\section*{Appendix: Valley splitting and the Kondo temperature of a singly occupied dot}

\paragraph{Conventions.} A dot or donor holds one electron in one of four states $|\nu\rangle$, with $\nu=(\tau,\sigma)$, valley label $\tau=\pm$ and spin $\sigma=\uparrow,\downarrow$. The states with $\tau=-$ have energy zero and those with $\tau=+$ have energy $E_v\ge 0$. The reservoir carries the same four labels. Its band is flat, runs from $-D_0$ to $D_0$ about the Fermi energy, and has density of states $\rho$ per label. Tunnelling conserves $\nu$ and has the same real amplitude $V$ for all four labels. There is no magnetic field. Removing the electron to the Fermi level costs $E_->0$, and adding a second one from the Fermi level costs $E_+>0$. The operator $c_\nu=\sum_k c_{k\nu}$ removes a reservoir electron at the dot, and $k_B$ is Boltzmann's constant.

\subsection*{Problem 1: The exchange coupling}
Eliminate the empty and doubly occupied states to second order in $V$. Discard $E_v$ and the reservoir energies against $E_\pm$ in the denominators.

\paragraph{Solution.} Let $d_\nu$ remove an electron from the dot. The two virtual processes give
\begin{equation}
H_2=-\frac{V^2}{E_-}\sum_{\nu\nu'}d^\dagger_{\nu'}c_{\nu'}c^\dagger_{\nu}d_{\nu}
-\frac{V^2}{E_+}\sum_{\nu\nu'}c^\dagger_{\nu}d_{\nu}d^\dagger_{\nu'}c_{\nu'} .
\end{equation}
In the first sum, anticommuting $c_{\nu'}$ past $c^\dagger_\nu$ gives $-c^\dagger_\nu c_{\nu'}d^\dagger_{\nu'}d_\nu$ plus a constant. In the second, anticommuting $d_\nu$ past $d^\dagger_{\nu'}$ gives $-c^\dagger_\nu c_{\nu'}d^\dagger_{\nu'}d_\nu$ plus the potential term $\delta_{\nu\nu'}c^\dagger_\nu c_\nu$. With one electron on the dot, $d^\dagger_{\nu'}d_\nu=|\nu'\rangle\langle\nu|$. Apart from the constant and the potential scattering,
\begin{equation}
H_J=J\sum_{\nu\nu'}c^\dagger_\nu c_{\nu'}\,|\nu'\rangle\langle\nu| ,\qquad
J=V^2\left(\frac1{E_-}+\frac1{E_+}\right)>0 .
\label{eq:J}
\end{equation}
The electron and the reservoir exchange their labels, so one coupling governs spin flips, valley flips and joint flips.

\subsection*{Problem 2: The flow for $N$ degenerate states}
Let $N$ degenerate dot states couple through \eqref{eq:J}. Lower the half-bandwidth from $D$ to $D-\delta D$ and find the change of $J$ to second order.

\paragraph{Solution.} Write the interaction as $\sum_{ab}M_{ab}c^\dagger_a c_b$, where $M_{ab}$ acts on the dot. An electron may pass through an empty state in the upper shell, which gives
\begin{equation}
-\frac{\rho\,\delta D}{D}\sum_c M_{ac}M_{cb}\,c^\dagger_a c_b .
\end{equation}
Alternatively, an electron in the filled lower shell is first promoted to $a$, and the electron $b$ then fills the hole. The dot operators act in the opposite order, and the exchange of fermions reverses the sign. The sum of both processes is
\begin{equation}
\delta M_{ab}=-\frac{\rho\,\delta D}{D}\sum_c\left[M_{ac},M_{cb}\right].
\label{eq:comm}
\end{equation}
A potential term proportional to the identity on the dot drops out of the commutator. For $M_{ab}=J|b\rangle\langle a|$,
\begin{equation}
\sum_c[M_{ac},M_{cb}]=J^2\left(\delta_{ab}\,\mathbf 1-N|b\rangle\langle a|\right).
\label{eq:casimir}
\end{equation}
The first term is again potential scattering. The second has the form of the exchange, so $\delta J=N\rho J^2\,\delta D/D$. With $g=\rho J$,
\begin{equation}
\frac{dg}{d\ln(D_0/D)}=N g^2,\qquad
\frac1{g(D)}=\frac1{g_0}-N\ln\frac{D_0}{D},
\label{eq:flow}
\end{equation}
where $g_0=g(D_0)$.

\subsection*{Problem 3: Fourfold and spin-only temperatures}
Define the Kondo temperature by the energy $D=k_BT$ at which the coupling in \eqref{eq:flow} diverges. Compare four degenerate states with a spin doublet that has the same $g_0$ and $D_0$.

\paragraph{Solution.} Setting $1/g=0$ gives $k_BT=D_0e^{-1/(Ng_0)}$. For $N=4$ and $N=2$ this is
\begin{equation}
k_BT_4=D_0e^{-1/(4g_0)},\qquad
k_BT_s=D_0e^{-1/(2g_0)}=\frac{(k_BT_4)^2}{D_0}.
\label{eq:T4}
\end{equation}
Here $T_s$ is the temperature of a doublet whose upper valley is absent over the whole band. The spin-valley enhancement at zero splitting is therefore
\begin{equation}
\frac{T_4}{T_s}=\frac{D_0}{k_BT_4}=e^{1/(4g_0)}.
\label{eq:enh}
\end{equation}
It comes from the number of intermediate states in \eqref{eq:casimir}, since both cases start from the same coupling.

\subsection*{Problem 4: Where the upper valley leaves the flow}
Let $0<E_v<D_0$. Find the second-order change of the spin-flip coupling in the lower valley when the half-bandwidth falls from $D_0$ to some $D<E_v$. Express the contribution of the upper valley as a logarithm with a sharp threshold.

\paragraph{Solution.} Take $a\neq b$, both with $\tau=-$. In \eqref{eq:comm} the product $M_{ac}M_{cb}$ vanishes, because it contains $\langle a|b\rangle$. The product $M_{cb}M_{ac}=J^2|b\rangle\langle c|c\rangle\langle a|$ remains, and its intermediate state has the dot in $c$. The excitation energy is $D'$ for the two lower states and $D'+E_v$ for the two upper ones, with $D'$ the running shell energy. Hence
\begin{equation}
\Delta g=2g_0^2\int_D^{D_0}\frac{dD'}{D'}+2g_0^2\int_D^{D_0}\frac{dD'}{D'+E_v}
=2g_0^2\left[\ln\frac{D_0}{D}+\ln\frac{D_0+E_v}{D+E_v}\right].
\end{equation}
The second logarithm can be written as
\begin{equation}
\ln\frac{D_0+E_v}{D+E_v}=\ln\frac{D_0}{\lambda E_v},\qquad
\lambda=\frac{1+D/E_v}{1+E_v/D_0}.
\label{eq:lambda}
\end{equation}
For $D<E_v<D_0$ the numerator and the denominator of $\lambda$ both lie between 1 and 2, so $1/2<\lambda<2$. At this order the upper valley contributes as if it took full part down to $\lambda E_v$ and no part below.

This fixes the leading-log rule used from here on: four states flow for $D>\lambda E_v$ and two for $D<\lambda E_v$, with $\lambda$ a constant of order one and $E_v$ held fixed during the flow.

\subsection*{Problem 5: The Kondo temperature with a valley gap}
Apply this rule for $k_BT_4<\lambda E_v<D_0$ and find the Kondo temperature $T_2$ of the remaining spin doublet.

\paragraph{Solution.} Above the threshold $N=4$. Equation \eqref{eq:T4} gives $1/g_0=4\ln(D_0/k_BT_4)$, and \eqref{eq:flow} then yields
\begin{equation}
\frac1{g(\lambda E_v)}=4\ln\frac{D_0}{k_BT_4}-4\ln\frac{D_0}{\lambda E_v}
=4\ln\frac{\lambda E_v}{k_BT_4}.
\label{eq:gth}
\end{equation}
The bandwidth $D_0$ has cancelled. The coupling at the threshold is small when this logarithm is large, which is the meaning of $E_v\gg k_BT_4$ here.

Below the threshold the dot is projected onto $\tau=-$. The exchange operators that survive have both labels in the lower valley, and reservoir electrons of the upper valley keep potential scattering alone. The commutator sum \eqref{eq:casimir} now runs over two states, so $N=2$. The flow starts at $\lambda E_v$ with the coupling \eqref{eq:gth} and diverges at
\begin{equation}
k_BT_2=\lambda E_v\exp\left[-\frac{1}{2g(\lambda E_v)}\right]
=\lambda E_v\left(\frac{k_BT_4}{\lambda E_v}\right)^2 .
\end{equation}
Therefore
\begin{equation}
T_2=\frac{k_BT_4^2}{\lambda E_v}\sim\frac{k_BT_4^2}{E_v}.
\label{eq:T2}
\end{equation}
If instead $\lambda E_v<k_BT_4$, the fourfold flow diverges before it reaches the threshold, and the Kondo temperature under the same rule is $T_4$. The two results join at $\lambda E_v=k_BT_4$.

\subsection*{Problem 6: How much enhancement survives}
For $\lambda=1$, express the loss relative to $T_4$ and the enhancement that remains relative to $T_s$.

\paragraph{Solution.} Equations \eqref{eq:T4} and \eqref{eq:T2} give
\begin{equation}
\frac{T_2}{T_4}=\frac{k_BT_4}{E_v},\qquad
\frac{T_2}{T_s}=\frac{D_0}{E_v},\qquad
\frac{d\ln T_2}{d\ln E_v}=-1,
\label{eq:loss}
\end{equation}
where the derivative is taken at fixed $g_0$ and $D_0$. The loss is a power law in the gap, although $T_4$ depends exponentially on the coupling. Valley fluctuations between $D_0$ and $E_v$ have already strengthened the exchange, so $T_2$ stays above $T_s$ as long as $E_v<D_0$. The enhancement over $T_s$ falls from $D_0/k_BT_4$ to $1$ as $E_v$ rises from $k_BT_4$ to $D_0$.

\subsection*{Problem 7: An arsenic donor near an interface}
Model a singly occupied arsenic donor near a silicon interface by its two lowest valley-orbit levels, each with twofold spin. The label $\tau$ denotes these two levels, and tunnelling to the reservoir conserves it. The model takes these assumed values: $E_-=20\,\mathrm{meV}$, $E_+=20\,\mathrm{meV}$, $D_0=5\,\mathrm{meV}$, tunnel width $\Gamma=\pi\rho V^2=2\,\mathrm{meV}$ and valley-orbit gap $E_v=1\,\mathrm{meV}$. The device is held at $T=0.3\,\mathrm{K}$. Find $T_4$ and $T_2$, and decide whether the gap removes the Kondo regime at this temperature.

\paragraph{Solution.} From \eqref{eq:J},
\begin{equation}
g_0=\frac{\Gamma}{\pi}\left(\frac1{E_-}+\frac1{E_+}\right)=0.0637.
\end{equation}
With the gap set to zero, \eqref{eq:T4} gives
\begin{equation}
k_BT_4=0.0985\,\mathrm{meV},\qquad T_4=1.14\,\mathrm{K}.
\end{equation}
The assumed gap satisfies $k_BT_4<E_v<D_0$, with $E_v/k_BT_4=10.2$. For $\lambda=1$ the coupling at the threshold is $g(E_v)=0.108$, and \eqref{eq:T2} gives
\begin{equation}
T_2=\frac{k_BT_4^2}{E_v}=113\,\mathrm{mK}.
\end{equation}
The Kondo temperature has dropped by the factor $T_4/T_2=10.2$. The doublet without any upper valley would have $T_s=22.5\,\mathrm{mK}$, so an enhancement by the factor $D_0/E_v=5$ survives.

The threshold constant changes the estimate as follows:
\begin{center}
\begin{tabular}{cc}
$\lambda$ & $T_2$ (mK)\\
\hline
$1/2$ & 225\\
$1$ & 113\\
$2$ & 56.3
\end{tabular}
\end{center}
All three values lie below $T$, while $T_4$ lies above it. At zero gap the flow diverges before the bandwidth has fallen to $k_BT$. At the assumed gap it arrives at $k_BT$ with a finite coupling. In this model the valley-orbit gap therefore removes the Kondo regime at the stated temperature.

Setting $T_2=T$ in \eqref{eq:T2} with $\lambda=1$ gives the gap at which this happens,
\begin{equation}
E_v^{*}=\frac{k_BT_4^2}{T}=0.375\,\mathrm{meV}.
\end{equation}
This value lies between $k_BT_4$ and the assumed gap. A model donor with $E_v<E_v^{*}$ has its Kondo temperature above $T$, and one with $E_v>E_v^{*}$ has it below.

The Kondo temperature stays level at $T_4$ until the gap reaches $k_BT_4$, and from there it falls as $1/E_v$. It is plotted against $E_v$ under the leading-log rule with $\lambda=1$, at fixed $g_0=0.0637$ and $D_0=5\,\mathrm{meV}$. The falling branch crosses the device temperature $T$ at $E_v^{*}$ and comes down to $T_s$ only at $E_v=D_0$.

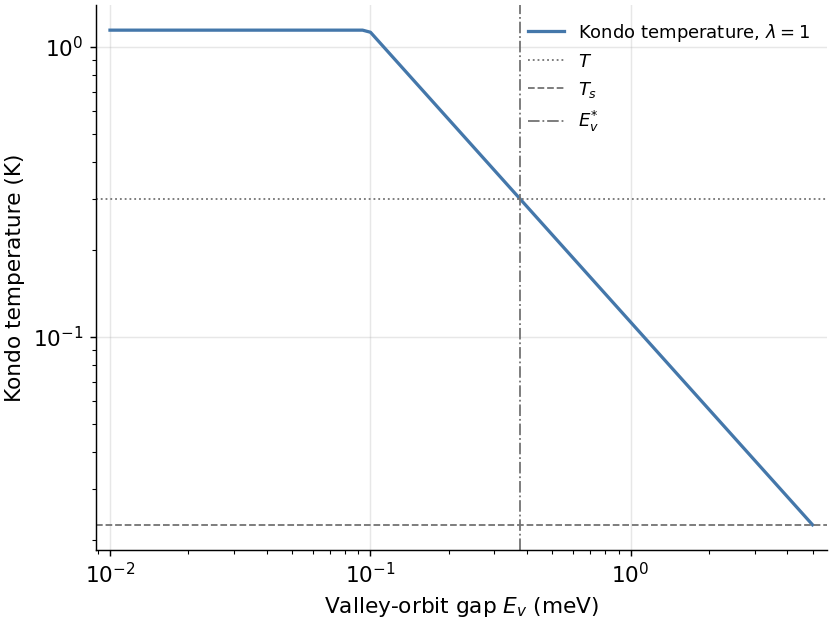

